# The force on a vortex and the voltage of flux flow

A current through a type-II superconductor pushes its vortices sideways, and the moving vortices generate an electric field along the current. Route A derives both statements from the momentum of the condensate and Faraday's law. Route B derives them from the phase of the condensate and the conservation of energy.

## 1. Conventions and shared premises

Units are SI. The elementary charge is $e>0$, and a Cooper pair has charge $-2e$ and mass $m^*$. The flux quantum is $\Phi_0=h/2e$, which equals 2.068 × 10⁻¹⁵ Wb.

A strip of width $w$ and thickness $d$ lies in the $xy$ plane with its length along $x$, and the applied field points along $+z$. The local supercurrent density is $\mathbf j$, the local $z$ component of the magnetic induction is $b$, and the local in-plane electric field is $\boldsymbol{\mathcal E}$. Their averages over many vortices are the transport current density $\mathbf J$, the induction $\mathbf B=B\hat{\mathbf z}$ and the field $\mathbf E$. Forces on a vortex are taken per unit length.

Both routes rest on five premises.

1. **London limit.** The pair density $n_s$ is constant outside the vortex cores. The core radius $\xi$ is so small compared with the penetration depth $\lambda$ and the vortex spacing that each core is treated as a straight line along $z$.
2. **Planar flow.** The supercurrent lies in the plane, has no divergence and does not vary with $z$. For a film we take $d\ll\lambda$.
3. **Uniform drive.** $\mathbf J$ and $\mathbf B$ are uniform and constant in time, and $\mathbf J$ is carried by the pairs. The field of the transport current is dropped against $B$, and forces from the edges are dropped.
4. **Slow motion with viscous drag.** A vortex has no inertia and carries its static pattern of current and field with it. Apart from pinning, the forces that depend on its velocity $\mathbf v$ add up to $-\eta\mathbf v$, with a constant $\eta>0$.
5. **Pinning as friction.** Defects hold a vortex at rest until the driving force exceeds $f_p$, and they oppose a moving vortex with a force of constant size $f_p$.

Write the order parameter as $\psi=|\psi|\exp(-i\chi)$. With the vector potential $\mathbf A$, the pair velocity $\mathbf u$ obeys $m^*\mathbf u=-\hbar\nabla\chi+2e\mathbf A$. The current $\mathbf j=-2en_s\mathbf u$ is then given by

$$\Lambda\,\mathbf j=\frac{\Phi_0}{2\pi}\nabla\chi-\mathbf A,\qquad \Lambda=\frac{m^*}{4e^2n_s}=\mu_0\lambda^2. \tag{1}$$

Around each vortex, $\chi$ increases by $2\pi$ on a circuit that is counterclockwise as seen from $+z$.

> **Predict.** Integrate Eq. (1) around a loop that encloses $N$ vortices. Is it the magnetic flux that equals $N\Phi_0$, or some other quantity?

The phase term gives $N\Phi_0$, and by Stokes' theorem the vector potential gives the enclosed flux. The quantized quantity is the fluxoid, the sum of the flux and a circulation of the current:

$$\int b\,dA+\Lambda\oint\mathbf j\cdot d\mathbf l=N\Phi_0. \tag{2}$$

For a small loop that contains no core, Eq. (2) becomes the London equation

$$\Lambda\,(\nabla\times\mathbf j)_z=-b. \tag{3}$$

For a large loop, the flux grows with the area, while the circulation grows at most with the perimeter. The number of vortices per unit area is therefore

$$n_v=B/\Phi_0. \tag{4}$$

## 2. Route A: momentum and local fields

### A1. The equation of motion of the pairs

Treat the pairs outside the cores as a frictionless charged fluid with pressure $p$. In the plane, Newton's law reads

$$m^*\left[\partial_t\mathbf u+(\mathbf u\cdot\nabla)\mathbf u\right]=-2e\left(\boldsymbol{\mathcal E}+b\,\mathbf u\times\hat{\mathbf z}\right)-\frac{\nabla p}{n_s}.$$

> **Predict.** Use the identity $(\mathbf u\cdot\nabla)\mathbf u=\nabla(u^2/2)-\mathbf u\times(\nabla\times\mathbf u)$. What becomes of the magnetic force?

Equation (3) is equivalent to $m^*(\nabla\times\mathbf u)_z=2eb$. The left side thus contains $-2eb\,\mathbf u\times\hat{\mathbf z}$, which cancels the magnetic force on the right. In terms of $\mathbf j$, the remainder is the acceleration equation

$$\Lambda\,\partial_t\mathbf j=\boldsymbol{\mathcal E}+\frac{\nabla\mu_s}{2e},\qquad \mu_s=\frac{p}{n_s}+\frac{m^*u^2}{2}. \tag{5}$$

By premise 4, the driving force can be calculated for a vortex at rest. Then $\partial_t\mathbf j=0$ and $\boldsymbol{\mathcal E}=-\nabla\phi$, where $\phi$ is the electrostatic potential. Define the effective pressure $P=p-2en_s\phi$, whose gradient accounts for both the pressure force and the electric force on the pairs. Since $n_sm^*u^2=\Lambda j^2$, Eq. (5) integrates to Bernoulli's law,

$$P=\text{const}-\tfrac12\Lambda j^2.$$

### A2. The momentum delivered to a vortex

Draw a disc of radius $R$ around one core, with no other core inside it. Let $\hat{\mathbf r}$ and $\hat{\boldsymbol\theta}$ be the radial and counterclockwise unit vectors. The pairs in the disc receive momentum in three ways: the magnetic force acts over the area, the pressure $P$ acts on the rim, and the flow carries momentum across the rim. The outward flux of carried momentum is $n_sm^*\mathbf u(\mathbf u\cdot\hat{\mathbf r})=\Lambda\mathbf j(\mathbf j\cdot\hat{\mathbf r})$. The constant in $P$ integrates to zero, so the total rate per unit length is

$$\mathbf f=\int b\,\mathbf j\times\hat{\mathbf z}\,dA-\Lambda\oint\left[\mathbf j\,(\mathbf j\cdot\hat{\mathbf r})-\tfrac12j^2\,\hat{\mathbf r}\right]dl. \tag{6}$$

> **Predict.** If Eq. (6) is to be a force on the vortex, it must not depend on the disc we drew. Does it change when $R$ changes?

Compare two radii and apply the divergence theorem to the ring between them. With $\nabla\cdot\mathbf j=0$, the difference of the rim integrals, including their factor $\Lambda$, is the area integral of

$$\Lambda\left[(\mathbf j\cdot\nabla)\mathbf j-\tfrac12\nabla j^2\right]=\Lambda\,(\nabla\times\mathbf j)\times\mathbf j=b\,\mathbf j\times\hat{\mathbf z},$$

where the last step uses Eq. (3). This cancels the magnetic force on the ring. Hence $\mathbf f$ is independent of $R$: the momentum is delivered to the core, where drag or pinning must remove it.

### A3. Evaluating the force

Split the fields into the circular pattern of the chosen vortex, $j_v(r)\hat{\boldsymbol\theta}$ and $b_v(r)$, and a background that is smooth at its centre. Assume that the vortices form a lattice with inversion symmetry about each core. The currents of the other vortices then cancel in pairs at the centre, and the background current there is $\mathbf J$. Call the background induction there $b_0$.

Because $R$ is arbitrary, we may take $R\to0$ and replace the background by its central values:

$$\mathbf j=\mathbf J+j_v(r)\,\hat{\boldsymbol\theta},\qquad b=b_0+b_v(r).$$

By Eq. (2), $j_v$ grows as $1/r$ near the core. The variation of the background across the disc is of order $R$, so its contribution to Eq. (6) vanishes in the limit.

In the area integral, the terms containing $j_v\hat{\boldsymbol\theta}\times\hat{\mathbf z}=j_v\hat{\mathbf r}$ vanish on integration over the angle. The term $\pi R^2b_0\,\mathbf J\times\hat{\mathbf z}$ vanishes with $R$. There remains $\Phi_v(R)\,\mathbf J\times\hat{\mathbf z}$, where $\Phi_v(R)$ is the vortex's own flux through the disc.

> **Predict.** A small disc contains a small part of the vortex's flux. Where can the rest of the force come from?

It comes from the rim. There the terms quadratic in $\mathbf J$ and those quadratic in $j_v$ are linear in $\hat{\mathbf r}$ and integrate to zero. Since $\hat{\boldsymbol\theta}\cdot\hat{\mathbf r}=0$, the mixed terms in the square bracket are

$$j_v\left[\hat{\boldsymbol\theta}\,(\mathbf J\cdot\hat{\mathbf r})-\hat{\mathbf r}\,(\mathbf J\cdot\hat{\boldsymbol\theta})\right]=j_v\,\mathbf J\times(\hat{\boldsymbol\theta}\times\hat{\mathbf r})=-j_v\,\mathbf J\times\hat{\mathbf z}.$$

This vector is the same at each point of the rim. Multiplying it by $-2\pi R\Lambda$ and adding the area term gives

$$\mathbf f=\left[\Phi_v(R)+2\pi R\,\Lambda\,j_v(R)\right]\mathbf J\times\hat{\mathbf z}.$$

The bracket is the fluxoid of one vortex. By Eq. (2),

$$\boxed{\mathbf f=\mathbf J\times\Phi_0\hat{\mathbf z}} \tag{7}$$

For $\mathbf J$ along $+x$ the force points along $-y$. That is the side on which the circulating current adds to $\mathbf J$, and on which Bernoulli's law gives the lower pressure.

### A4. The electric field of a moving lattice

Let the lattice translate rigidly with velocity $\mathbf v$. Assume that $b$, $\mathbf j$, $\boldsymbol{\mathcal E}$ and $\mu_s$ are periodic with a rectangular cell; for a triangular lattice this cell holds two vortices. Each local quantity depends on $\mathbf r-\mathbf vt$, so $\partial_t=-\mathbf v\cdot\nabla$. Faraday's law, which holds inside the cores as well as outside, becomes

$$\partial_x\mathcal E_y-\partial_y\mathcal E_x=-\partial_tb=v_x\,\partial_xb+v_y\,\partial_yb.$$

Let a bar denote the average over one period in $x$ at fixed $y$. The $x$ derivatives average to zero, leaving $-\partial_y\bar{\mathcal E}_x=v_y\,\partial_y\bar b$. Therefore

$$\bar{\mathcal E}_x+v_y\,\bar b=C,$$

with $C$ independent of $y$.

> **Predict.** Adding a uniform electric field leaves Faraday's law satisfied, so that law cannot fix $C$. Which property of the superconductor does?

The frictionless acceleration of the pairs fixes it. Choose a line of constant $y$ that passes between the rows of cores, so that Eqs. (3) and (5) hold along its whole length. The gradient of the periodic $\mu_s$ averages to zero, and the two equations give

$$\bar{\mathcal E}_x=\Lambda\,\partial_t\bar j_x=-v_y\,\Lambda\,\partial_y\bar j_x,\qquad \Lambda\,\partial_y\bar j_x=\bar b.$$

On this line $\bar{\mathcal E}_x=-v_y\bar b$, so $C=0$. Since $C$ is the same on all lines, including those through cores, we can average over $y$ and obtain $E_x=-Bv_y$.

Now repeat the argument with the bar denoting an average over one period in $y$. Faraday's law makes $\bar{\mathcal E}_y-v_x\bar b$ independent of $x$. On a line that avoids the cores, $\bar{\mathcal E}_y=-v_x\Lambda\,\partial_x\bar j_y$ and $\Lambda\,\partial_x\bar j_y=-\bar b$, so this constant also vanishes. Thus $E_y=Bv_x$, and the two components combine into

$$\boxed{\mathbf E=\mathbf B\times\mathbf v} \tag{8}$$

### A5. Balancing the forces

> **Predict.** The vortices move at right angles to $\mathbf J$, and $\mathbf E$ is at right angles to their motion. Is $\mathbf E$ parallel or antiparallel to $\mathbf J$?

Without pinning, the balance $\mathbf f-\eta\mathbf v=0$ gives $\mathbf v=(\Phi_0/\eta)\,\mathbf J\times\hat{\mathbf z}$. For a vector in the plane, $\hat{\mathbf z}\times(\mathbf J\times\hat{\mathbf z})=\mathbf J$. Equation (8) then gives a field parallel and proportional to the current, which is Ohm's law with the flux-flow resistivity $\rho_f$:

$$\boxed{\mathbf E=\rho_f\,\mathbf J,\qquad \rho_f=\frac{B\Phi_0}{\eta}} \tag{9}$$

With pinning, the vortices stay at rest and $E=0$ up to the critical current density $J_c=f_p/\Phi_0$. Above it they move along $\mathbf f$, and the balance is $J\Phi_0=f_p+\eta v$. Hence

$$v=\frac{\Phi_0}{\eta}(J-J_c),\qquad E=\rho_f\,(J-J_c)\qquad(J>J_c). \tag{10}$$

In a pinned sample $\rho_f$ is thus the slope $dE/dJ$, while the ratio $E/J$ is smaller by the factor $1-J_c/J$.

## 3. Route B: phase and energy

This route starts again from Section 1 and uses none of Eqs. (5) to (10). It finds the electric field first and the force second.

### B1. The Josephson relation

The dynamical premise is that the order parameter rotates as $\exp(-i\varepsilon t/\hbar)$, where $\varepsilon$ is the local electrochemical potential of a pair. Write $\varepsilon=-2eU$, so that $U$ is the potential a voltmeter senses. Then

$$\hbar\,\partial_t\chi=-2eU. \tag{11}$$

Fix a straight path of length $\ell$ from point 1 to point 2, with unit tangent $\hat{\mathbf t}$. Define the gauge-invariant phase difference along it:

$$\gamma=\int_1^2\left(\nabla\chi-\frac{2\pi}{\Phi_0}\mathbf A\right)\cdot d\mathbf l=\frac{2\pi\Lambda}{\Phi_0}\int_1^2\mathbf j\cdot d\mathbf l. \tag{12}$$

The second form follows from Eq. (1). Define the voltage along the path as

$$V=U_1-U_2-\frac{d}{dt}\int_1^2\mathbf A\cdot d\mathbf l.$$

As long as no core touches the path, we can differentiate Eq. (12) and insert Eq. (11). With $2\pi/\Phi_0=2e/\hbar$ this gives the Josephson relation

$$\frac{d\gamma}{dt}=\frac{2eV}{\hbar}. \tag{13}$$

In a steady state we choose a gauge in which $\mathbf A$ stays bounded, so the time average $\langle V\rangle$ is the mean voltmeter reading. We also take the state to be uniform on average. The chemical part of $U$ then has the same mean at both ends, and $\langle V\rangle=\ell\,\hat{\mathbf t}\cdot\mathbf E$.

> **Predict.** A constant voltage makes $\gamma$ grow without limit, and by Eq. (12) the supercurrent grows with it. How can a superconductor sustain a voltage at a steady current?

### B2. One vortex, one phase slip

The phase gained according to Eq. (13) must be removed by the events that this equation excludes, the passages of cores across the path. Let the path run along the $x$ axis from $-\ell/2$ to $\ell/2$, and put a vortex at $(0,y_v)$. The singular part of its phase is the polar angle about that point. On the path this angle has the derivative $y_v/(x^2+y_v^2)$, so its contribution to $\gamma$ is

$$\int_{-\ell/2}^{\ell/2}\frac{y_v\,dx}{x^2+y_v^2}=2\arctan\frac{\ell}{2y_v}.$$

> **Predict.** By how much does this change when the vortex passes from just above the path to just below it?

It tends to $+\pi$ as $y_v\to0^+$ and to $-\pi$ as $y_v\to0^-$. The other contributions to $\gamma$ are continuous. A crossing toward $-y$ therefore lowers $\gamma$ by $2\pi$, and a crossing toward $+y$ raises it by $2\pi$. The integrand becomes concentrated at the crossing point, so the jump is the same wherever between the ends the vortex passes. This jump is a phase slip.

Rotating the whole arrangement shows that, for a path of any direction, the crossings that lower $\gamma$ are those toward $\hat{\mathbf t}\times\hat{\mathbf z}$. Let $N_c(T)$ be their net number during a time $T$. Adding the smooth growth and the jumps gives

$$\gamma(T)-\gamma(0)=\frac{2e}{\hbar}\int_0^TV\,dt-2\pi N_c(T).$$

In a steady state the left side stays bounded. Divide by $T$, let $T$ grow, and call the mean crossing rate $\nu$:

$$\frac{2e\langle V\rangle}{\hbar}=2\pi\nu,\qquad\text{or}\qquad\langle V\rangle=\Phi_0\,\nu. \tag{14}$$

The voltage winds the phase up at the mean rate $2e\langle V\rangle/\hbar$, and the vortices unwind it at the same rate.

### B3. Counting the crossings

> **Predict.** Vortices of density $n_v$ drift with mean velocity $\mathbf v$. How many cross the path per unit time?

Those that cross during a time $T$ fill a parallelogram of signed area $\ell T\,\mathbf v\cdot(\hat{\mathbf t}\times\hat{\mathbf z})$. A cyclic permutation of the triple product gives

$$\nu=n_v\,\ell\;\hat{\mathbf t}\cdot(\hat{\mathbf z}\times\mathbf v).$$

Insert this in Eq. (14) and use $n_v\Phi_0=B$ from Eq. (4). The result is $\hat{\mathbf t}\cdot\mathbf E=\hat{\mathbf t}\cdot(\mathbf B\times\mathbf v)$. Since the direction of the path is arbitrary,

$$\boxed{\mathbf E=\mathbf B\times\mathbf v} \tag{15}$$

The count is linear in the velocities. It therefore holds for a disordered array too, with $\mathbf v$ the mean over all vortices, including any that are at rest.

### B4. The force from the work of the source

Imagine that pinning is switched off and that an external agent guides all vortices at a common slow velocity $\mathbf v$ of our choosing. A source holds $\mathbf J$ fixed and supplies the power $\mathbf J\cdot\mathbf E$ per unit volume.

In a steady state the stored magnetic and kinetic energies do not grow. Assume that the pairs lose no energy except through the vortices. The supplied power must then equal the work done per unit time by the driving force $\mathbf f$, which the vortices pass on to the drag and to the agent. A unit volume contains a vortex length $n_v$, so

$$n_v\,\mathbf f\cdot\mathbf v=\mathbf J\cdot\mathbf E. \tag{16}$$

> **Predict.** Equation (16) is a single scalar equation. How can it determine both components of $\mathbf f$?

It holds for each velocity that the agent may choose. Substituting Eq. (15) gives

$$n_v\,\mathbf f\cdot\mathbf v=n_v\Phi_0\,\mathbf J\cdot(\hat{\mathbf z}\times\mathbf v)=n_v\Phi_0\,(\mathbf J\times\hat{\mathbf z})\cdot\mathbf v.$$

By premise 4 the driving force does not depend on $\mathbf v$. Choosing $\mathbf v$ first along $x$ and then along $y$ yields

$$\boxed{\mathbf f=\mathbf J\times\Phi_0\hat{\mathbf z}} \tag{17}$$

A vortex of length $d$ that crosses the whole width thus receives the work $J\Phi_0wd=I\Phi_0$, where $I=Jwd$ is the total current. This equals the current times the time integral of the voltage, $\Phi_0$, that Eq. (14) assigns to one crossing.

### B5. Balancing the power

Remove the agent and restore the pinning. Drag and friction both oppose the motion, so the vortices move along $\mathbf f$. Equations (15) and (17) then make $\mathbf E$ parallel to $\mathbf J$, with $E=Bv$. All the supplied power is now dissipated:

$$JE=n_v\left(\eta v^2+f_pv\right).$$

> **Predict.** Eliminate $v$ and $n_v$. Which term sets the slope of $E(J)$, and which sets its threshold?

With $v=E/B$ and $n_v=B/\Phi_0$, the balance reads

$$JE=\frac{\eta E^2}{B\Phi_0}+\frac{f_pE}{\Phi_0}.$$

For moving vortices $E>0$, and division by $E$ gives

$$\boxed{E=\frac{B\Phi_0}{\eta}\left(J-\frac{f_p}{\Phi_0}\right)} \tag{18}$$

The drag sets the slope and the friction sets the threshold. This agrees with Eq. (10), and for $f_p=0$ it is the ohmic law with $\rho_f=B\Phi_0/\eta$.

## 4. What each route assumes

Both routes use the five premises and Eqs. (1) to (4). Their further assumptions differ.

| | Route A | Route B |
|---|---|---|
| Dynamics of the condensate | Newton's law for a frictionless charged fluid | Rotation of the phase, Eq. (11) |
| Source of the force | Momentum balance of a disc | Energy balance of a steady state |
| Source of the field | Faraday's law and Eq. (5) | Counting of phase slips |
| Vortex arrangement | Rigid periodic lattice with inversion symmetry | Any array that is uniform on average |
| Steadiness | Periodic fields in rigid translation | Bounded $\gamma$ and no growth of stored energy |
| Force obtained | Force on an individual core | Mean force per vortex |

Route A obtains the force and the field separately. The energy balance (16) is a consequence there, as substitution of Eqs. (7) and (8) shows. Route B takes that balance as a premise and needs no pressure or momentum flux.

The two dynamical laws are consistent. Differentiating Eq. (1) in time and inserting Eq. (11) gives $\Lambda\,\partial_t\mathbf j=-\nabla U-\partial_t\mathbf A$. This is Eq. (5) with $U=\phi-\mu_s/2e$.

Neither route calculates $\eta$ or $f_p$. The proportionality of $\rho_f$ to $B$ therefore requires the further premise that $\eta$ is independent of $B$.

> **Predict.** Change premise 4 by adding a transverse force $-\eta_H\,\hat{\mathbf z}\times\mathbf v$, which does no work. Which of the three results changes?

Neither derivation of $\mathbf E=\mathbf B\times\mathbf v$ used the drag law, and the velocity-independent force $\mathbf f$ is also unchanged. Without pinning, the balance of forces becomes $\Phi_0\mathbf J\times\hat{\mathbf z}=\eta\mathbf v+\eta_H\hat{\mathbf z}\times\mathbf v$. Taking the cross product of $\hat{\mathbf z}$ with both sides gives

$$B\Phi_0\,\mathbf J=\eta\,\mathbf E+\eta_H\,\hat{\mathbf z}\times\mathbf E.$$

For a current along $x$, the solution is

$$\frac{E_x}{J}=\frac{B\Phi_0\,\eta}{\eta^2+\eta_H^2},\qquad \frac{E_y}{E_x}=-\frac{\eta_H}{\eta}.$$

The resistivity changes, so the form $B\Phi_0/\eta$ rests on the premise that the drag is antiparallel to the velocity.

## 5. A model line above its critical current

Take a model superconducting nitride line on a chip, of width 2 µm and thickness 20 nm, with voltage contacts a distance $L$ = 20 µm apart. It carries $I$ = 40 µA along $+x$ in a perpendicular induction of 0.5 T. Its parameters are assumed: $\lambda$ = 400 nm, $\xi$ = 5 nm, $\eta$ = 1.0 × 10⁻⁸ N s/m² and $f_p$ = 1.0 × 10⁻⁶ N/m. All results below belong to this model.

The vortex density is 2.42 × 10¹⁴ m⁻², and a triangular lattice of this density has the spacing $a=(2\Phi_0/\sqrt3B)^{1/2}$ = 69.1 nm. The ratios that premises 1 and 2 take to be small are $\xi/a$ = 0.072, $\xi/\lambda$ = 0.0125 and $d/\lambda$ = 0.050, each below one tenth. By Ampère's law the transport current changes the tangential induction across the film by $\mu_0Jd$, which is a fraction 5.0 × 10⁻⁵ of $B$.

> **Predict.** Use Eq. (10) to find the speed of the vortices and the voltage. Then find the crossing rate $n_vvL$ and compare it with $2e\langle V\rangle/h$.

| Quantity | Formula | Value |
|---|---|---|
| Current density | $J=I/wd$ | 1.00 × 10⁹ A/m² |
| Critical current | $I_c=f_pwd/\Phi_0$ | 19.3 µA |
| Driving force, along $-y$ | $f=J\Phi_0$ | 2.07 × 10⁻⁶ N/m |
| Vortex speed | $v=(f-f_p)/\eta$ | 107 m/s |
| Flux-flow resistivity | $\rho_f=B\Phi_0/\eta$ | 1.03 × 10⁻⁷ Ω m |
| Electric field, along $+x$ | $E=\rho_f(J-J_c)$ | 53.4 V/m |
| Voltage | $\langle V\rangle=EL$ | 1.07 mV |
| Crossing rate | $\nu=n_vvL$ | 5.16 × 10¹¹ s⁻¹ |

The voltage corresponds to $2e\langle V\rangle/h$ = 5.16 × 10¹¹ s⁻¹, equal to the crossing rate, as Eq. (14) requires. The differential resistance $\rho_fL/wd$ is 51.7 Ω. The ratio $\langle V\rangle/I$ is smaller, 26.7 Ω, because part of the driving force is spent against pinning.

Between the contacts the source supplies $I\langle V\rangle$ = 4.27 × 10⁻⁸ W. The total vortex length there is $n_vwLd$. Multiplying it by $\eta v^2$ gives 2.21 × 10⁻⁸ W lost to drag, and multiplying it by $f_pv$ gives 2.07 × 10⁻⁸ W lost to pinning. The two losses add up to the supplied power.

> **Predict.** Double $B$ while keeping $I$, $\eta$ and $f_p$ fixed. Do the vortices move faster?

The force $J\Phi_0$ does not contain $B$, so the speed stays at 107 m/s. Twice as many vortices cross the line per unit time, and the voltage doubles to 2.14 mV.

The figure compares the voltage of the pinned line at 0.5 T and 1.0 T with that of the same line without pinning at 0.5 T, each as a function of the current at fixed $\eta$. Pinning shifts the ohmic line of Eq. (9) along the current axis by $I_c$ = 19.3 µA and leaves its slope of 51.7 Ω unchanged. Doubling $B$ at fixed $f_p$ doubles the slope and leaves the threshold in place, as Eq. (10) requires.

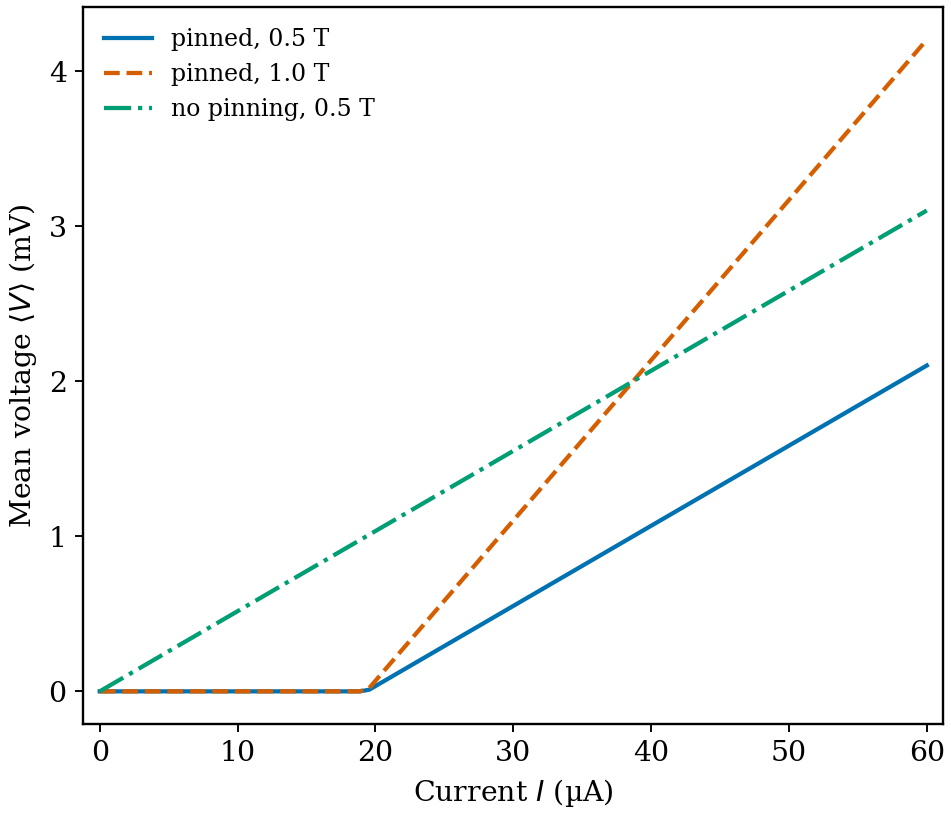

